# Stretching one layer of a moiré

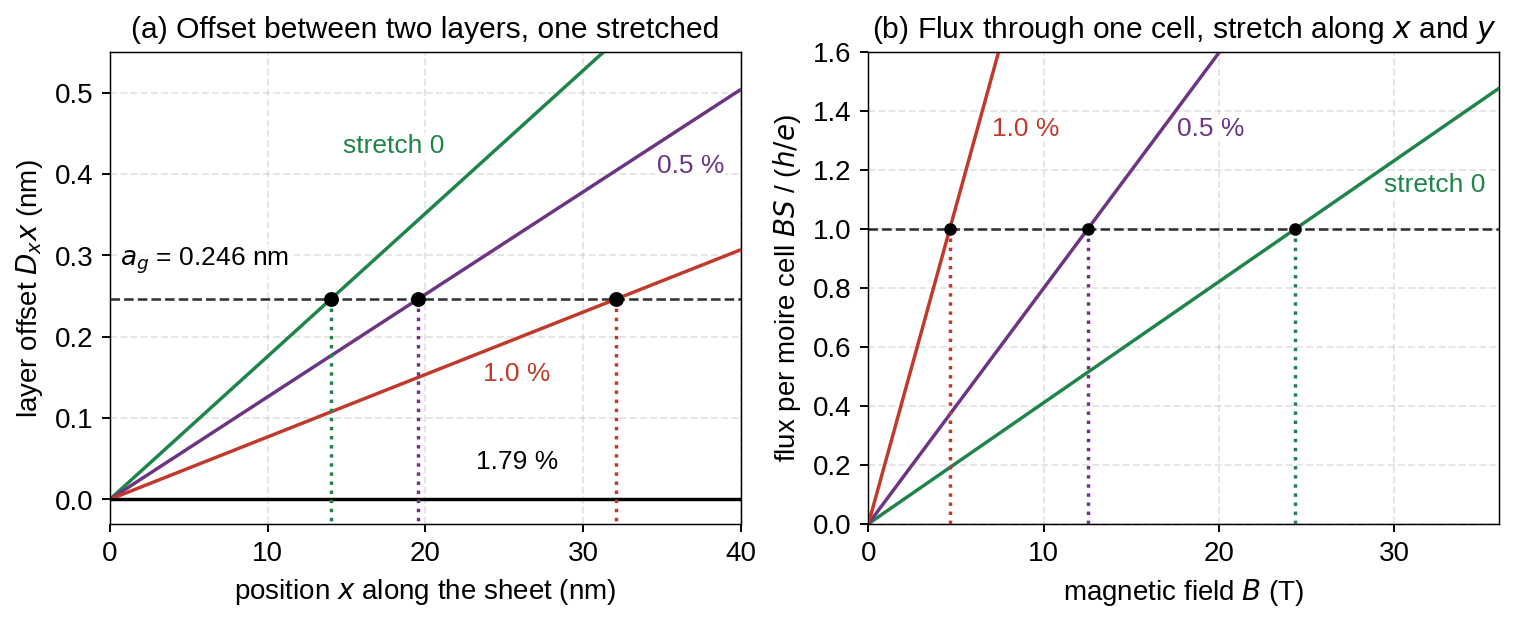

Follow a graphene-like layer as it is stretched over an aligned partner whose lattice constant is 1.79 % larger. The model is geometric: both layers stay uniform and untwisted.

**1. Before stretching, how far apart are matching places?**

Follow the green line in (a) to the dashed line. There the offset has grown to one lattice constant, $a_g$, so the atoms line up again. The dotted line drops to the moiré period.

**2. Why does a 1.0 % stretch more than double that distance?**

The offset now builds up from the remaining mismatch, about 0.79 %. The period grows by roughly $1.79/0.79\approx2.3$, as the red and green dotted lines confirm.

**3. What does this do to the field that puts one flux quantum, $h/e$, through each moiré cell?**

With equal stretch along $x$ and $y$, the cell's area grows by about $2.3^2\approx5.3$. The field must fall by the same factor: compare the green and red dots in (b).

**4. The black line in (a) never reaches $a_g$. What happens if stretching continues beyond it?**

At 1.79 % the lattices match and the moiré vanishes. Beyond that, the offset grows downwards, and the pattern returns. Near 3.6 %, twice the original mismatch, it regains its starting period, and the required field is back at the green dot.